**Q:** My copper wire sits on a 50 mK bath, and I want its electrons at 9 mK. The plot has three junction resistances, none of which gets there. Can I still get the required resistance from it?

**A:** Yes, and then check whether that junction is worth making. The solid curves are calculated for tunnelling at a bias just below the gap edge, into a cold superconductor with Dynes smearing $\gamma=\Gamma/\Delta$. Cooling and subgap heating both scale as $1/R$, so one curve gives you all the others.

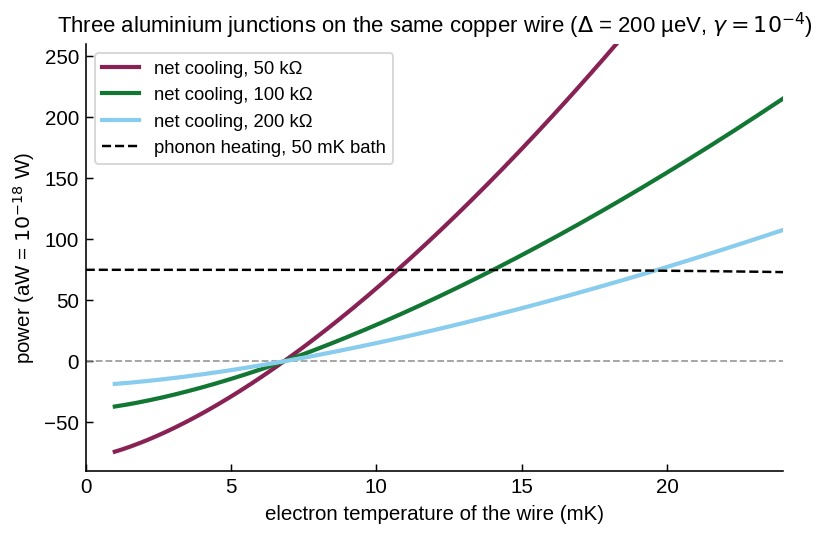

Go up from 9 mK to the green curve and call its height $S$. The dashed line is the phonon load, 75 aW, so balance requires

$$R = 100\ \text{k}\Omega \times \frac{S}{75\ \text{aW}}.$$

You should get a little under 30 kΩ. This works only to the right of the point where the three solid curves meet; to its left $S$ is negative, and a smaller $R$ just heats faster.

Now add a load that isn't drawn: Andreev tunnelling. Its heating is roughly $(\Delta^2/e^2R)(R_L/R)$, where $R_L$ is the resistance of one coherence length of wire. For a 200 nm wide wire with 1 Ω sheet resistance, $R_L\approx0.9\ \Omega$, which gives $A\approx3.6$ aW at 100 kΩ. That is small, but it grows as $1/R^2$. At your new resistance it is about 50 aW, comparable to the phonon load you were trying to beat.

Would a still lower $R$ help? With $x=100\ \text{k}\Omega/R$, the power left to fight phonons is

$$Sx-Ax^2,\qquad \text{with maximum } \frac{S^2}{4A}.$$

For this to reach 75 aW you need

$$S\ge\sqrt{4\times3.6\times75}\approx33\ \text{aW}.$$

Find that height on the green curve and read down to the temperature axis. That is the coldest this wire gets on a 50 mK bath with *any* junction resistance, and it lies above your 9 mK. The best $R$ there is about 22 kΩ.

The Andreev coefficient is an order-of-magnitude estimate and could be two or three times larger, which would move the limit further right.

So I'd spend the effort on the bath. Keep 100 kΩ: with $S\approx20$ aW at 9 mK, about 16 aW remains after Andreev heating. The dashed line assumes a $T^5$ phonon law, so it drops to that level at

$$T_\text{bath}\approx50\ \text{mK}\times\left(\frac{16}{75}\right)^{1/5}\approx37\ \text{mK}.$$

Aim somewhat lower, since quasiparticles returning heat from the superconductor aren't in this budget. The $T^5$ law is itself an extrapolation at these temperatures; if you can measure the wire's heat load, put that in place of the 75 aW.